# Limiting current with slow dissociation of a Cu(II)–EDTA complex

## Premises

**Lecturer:** Take a model electroless copper bath at fixed pH. Species A is the closed Cu(II)–EDTA complex, which the surface does not reduce. Species B is a partly dissociated form, which the surface reduces to copper with $n=2$ electrons. The conversions are first order, A → B with $k_f$ and B → A with $k_b$, and $K=k_f/k_b$. Both species have diffusivity $D$.

The surface lies at $x=0$. Transport between $x=0$ and $x=\delta$ is by steady diffusion alone, and the bath at $x=\delta$ is held at equilibrium with total concentration $c=c_A+c_B$. Then

$$D c_A''=k_f c_A-k_b c_B,\qquad D c_B''=-(k_f c_A-k_b c_B),$$

$$c_A'(0)=0,\quad c_B(0)=0,\quad c_A(\delta)=\frac{c}{1+K},\quad c_B(\delta)=\frac{Kc}{1+K}.$$

The condition $c_B(0)=0$ defines the limiting current. With $J=Dc_B'(0)$ the flux of B into the surface, the cathodic partial current density, counted positive, is $i=nFJ$.

**Student:** Two coupled equations are awkward. I would rather have two separate ones.

**Lecturer:** Add them. The total $S=c_A+c_B$ obeys $S''=0$, has slope $J/D$ at the surface and equals $c$ at $x=\delta$:

$$S(x)=c-\frac{J}{D}(\delta-x).$$

Then take $w=Kc_A-c_B$, which is zero at equilibrium. The net rate of A → B is $k_f c_A-k_b c_B=k_b w$, so

$$D w''=(K+1)k_b w=(k_f+k_b)w,\qquad w''=\frac{w}{m^2},\qquad m=\sqrt{\frac{D}{k_f+k_b}}.$$

The length $m$ is the decay length of the departure from equilibrium.

## Wrong attempt: the thin reaction layer

*This attempt is wrong, and so is its answer.*

**Student:** The general solution is a sum of $e^{-x/m}$ and $e^{x/m}$. The reaction layer hugs the surface, so I drop the growing term:

$$w(x)=w_0e^{-x/m}.$$

Since $c_A'(0)=0$, the slope is $w'(0)=-c_B'(0)=-J/D$, which gives $w_0=Jm/D$. Since $c_B(0)=0$, I also have $w(0)=Kc_A(0)=KS(0)$. Hence

$$K\left(c-\frac{J\delta}{D}\right)=\frac{Jm}{D},\qquad i_{\text{wrong}}=\frac{nFDc}{\delta+m/K}.$$

**Lecturer:** Put in numbers. The bath has $c$ = 40 mol/m³. The model's assumed parameters are $D$ = 5 × 10⁻¹⁰ m²/s, $\delta$ = 50 µm, $K$ = 0.05 and $k_b$ = 0.1 s⁻¹. They are not measured properties of the EDTA complex.

**Student:** Then $k_f=Kk_b$ is 0.00500 s⁻¹, $m$ is 69.0 µm, and my limiting current density is 2.70 A/m².

## The symptom

**Lecturer:** Now switch off both conversions, but leave the bath composition as it is. What current remains?

**Student:** With no conversion, $c_B''=0$. B falls linearly from $Kc/(1+K)$ to zero, so

$$i_0=\frac{nFDc}{\delta}\,\frac{K}{1+K}=\frac{nFDc}{\delta+\delta/K}.$$

That is 3.68 A/m². It is larger than my answer with the conversions on.

**Lecturer:** Comparing the two denominators shows that this happens whenever $m>\delta$. Your formula also tends to zero as both rate constants tend to zero at fixed $K$, although the B already in the bath can still diffuse to the surface.

**Student:** I don't accept that as a contradiction yet. The conversion runs both ways. Perhaps B turns back into A on its way through the layer, and the current drops for that reason.

**Lecturer:** Test that against your own profile. It has $w>0$ throughout the layer, so the net conversion $k_bw$ produces B everywhere. The equation for B then reads

$$Dc_B''=-k_bw<0.$$

The curve $c_B(x)$ is therefore concave. It starts at zero and must reach $Kc/(1+K)$ at $x=\delta$. A concave curve starts more steeply than the straight line between its end points, so $i>i_0$. Your result violates this inequality, which means that your profile has lost a boundary condition.

## The faulty line

**Student:** I used both conditions at the surface, and I used $S(\delta)=c$.

**Lecturer:** The bath sets two concentrations, not just their sum. Equilibrium at $x=\delta$ demands $w(\delta)=0$. The faulty line is

$$w(x)=w_0e^{-x/m},\qquad\text{which gives}\qquad w(\delta)=w_0e^{-\delta/m}\neq0.$$

**Student:** An exponential tail is small. Why should it matter?

**Lecturer:** It is small when $\delta/m$ is large. Here $\delta/m$ is 0.725, and the tail at the edge of the bath is still 48.5 % of its surface value. From the definitions of $S$ and $w$,

$$c_B=\frac{KS-w}{1+K}.$$

At $x=\delta$ your profile therefore gives B at 53.2 % of its prescribed bath concentration. You have computed the current for a bath that is poorer in B.

## The mended derivation

**Student:** Then I keep both exponentials and choose the combination that vanishes at $x=\delta$. That is a hyperbolic sine:

$$w(x)=P\sinh\frac{\delta-x}{m}.$$

The surface slope is $w'(0)=-(P/m)\cosh(\delta/m)$, and it must equal $-J/D$. So

$$w(x)=\frac{Jm}{D}\,\frac{\sinh[(\delta-x)/m]}{\cosh(\delta/m)},\qquad w(0)=\frac{Jm}{D}\tanh\frac{\delta}{m}.$$

**Lecturer:** The remaining condition is $c_B(0)=0$, or $w(0)=KS(0)$.

**Student:** It gives

$$K\left(c-\frac{J\delta}{D}\right)=\frac{Jm}{D}\tanh\frac{\delta}{m},$$

and after solving for $J$ and multiplying by $nF$,

$$\boxed{\,i=\frac{nFDc}{\delta+\dfrac{m}{K}\tanh\dfrac{\delta}{m}}\,}$$

So the repair is one factor, $\tanh(\delta/m)$.

**Lecturer:** Check it against the symptom. For positive argument $\tanh z<z$, so the second term in the denominator is smaller than $\delta/K$, and $i>i_0$ at any finite $m$. That term is also positive, so $i$ stays below $nFDc/\delta$, the current for diffusion of all the copper.

The mended curve levels off at $i_0$ when conversion is slow, while the thin-layer curve keeps falling through that line. Both are plotted against $k_b$, with $K$ = 0.05, $\delta$ = 50 µm and the model bath's $D$ and $c$ held fixed, so that $k_f$ changes in proportion. Towards fast conversion the two curves merge and approach $nFDc/\delta$ from below.

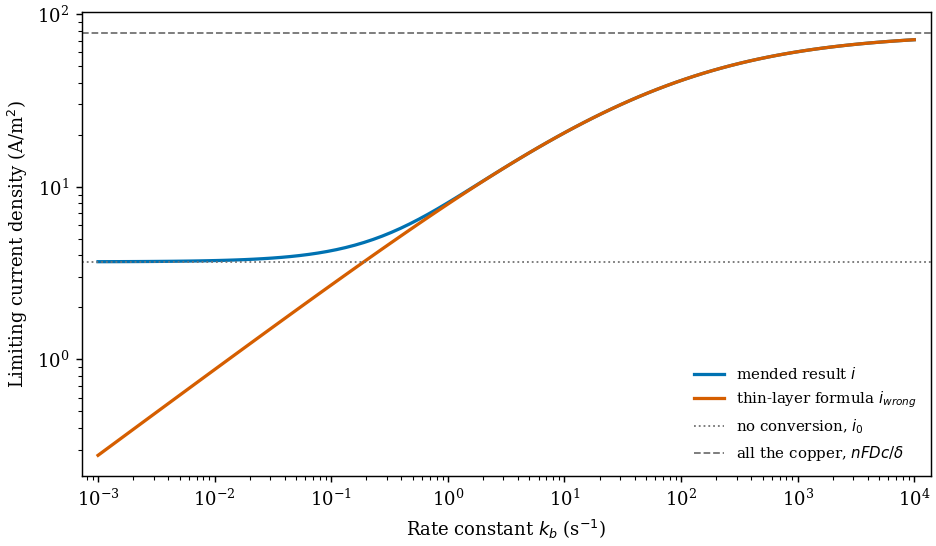

## The size of the error

**Student:** Here are the four current densities for the model bath.

| Case | Current density (A/m²) |
|---|---|
| Thin-layer formula, wrong here | 2.70 |
| No conversion, B from the bath alone | 3.68 |
| Mended result | 4.26 |
| Diffusion control by total copper | 77.2 |

**Lecturer:** Write the relative error in closed form.

**Student:** Dividing the two formulas and subtracting one,

$$\frac{i_{\text{wrong}}-i}{i}=-\frac{1-\tanh(\delta/m)}{1+K\delta/m}.$$

For this bath it is −36.7 %. But $K$ is small here, so the reaction term dominates the denominator. A still smaller $K$ would make the reaction control more complete, and the thin-layer formula should improve.

**Lecturer:** Your own expression says the opposite. Hold $m$ and $\delta$ fixed and lower $K$. The denominator $1+K\delta/m$ falls towards 1, so the magnitude of the error rises towards $1-\tanh(\delta/m)$, which is 38.0 % here. A small $K$ makes the reaction term large compared with $\delta$. It does not make the reaction layer thin.

**Student:** Then which limits does the mended formula join?

**Lecturer:** There are three:

- **Fast conversion.** As $m\to0$ at fixed $K$ and $\delta$, the reaction term vanishes and $i\to nFDc/\delta$. All the copper is available, and diffusion controls.
- **Reaction control in a thin layer.** For $K\ll m/\delta\ll1$, the hyperbolic tangent tends to 1 and $m/K$ dominates $\delta$. Then $i\to nFcKD/m=nFcK\sqrt{D(k_f+k_b)}$, which does not contain $\delta$.
- **Frozen conversion.** As $m\to\infty$ at fixed $K$ and $\delta$, $m\tanh(\delta/m)\to\delta$ and $i\to i_0$. Diffusion controls again, now of the B supplied by the bath.

**Student:** So slowing the conversion at fixed $K$ lowers the current to $i_0$, not to zero. Suppose I use the thin-layer formula the other way round, to extract the rate constants from a limiting current with $K$, $D$, $c$ and $\delta$ known. A fitted constant might absorb the error.

**Lecturer:** It absorbs the error by becoming wrong itself. Equating the two denominators gives a fitted length $m_{\text{fit}}=m\tanh(\delta/m)$. Because $k_f+k_b=D/m^2$,

$$\frac{(k_f+k_b)_{\text{fit}}}{k_f+k_b}=\frac{1}{\tanh^2(\delta/m)}.$$

In the model bath the fit would overstate the sum of the rate constants by a factor of 2.60.

**Student:** I would still like to use the short formula where it is safe. Give me a criterion instead of the word "thin".

**Lecturer:** Bound the error. Its magnitude is below

$$1-\tanh\frac{\delta}{m}=\frac{2}{e^{2\delta/m}+1}<2e^{-2\delta/m}.$$

For a tolerated relative error $\varepsilon$ it is therefore sufficient that

$$\frac{\delta}{m}\ge\frac12\ln\frac{2}{\varepsilon}.$$

**Student:** For a tolerance of 1 %, that means $\delta/m$ of at least 2.65. With the same $D$ and $\delta$, the sum $k_f+k_b$ must be at least 1.40 s⁻¹. The model bath has 0.105 s⁻¹, so it fails the test, and I keep the hyperbolic tangent.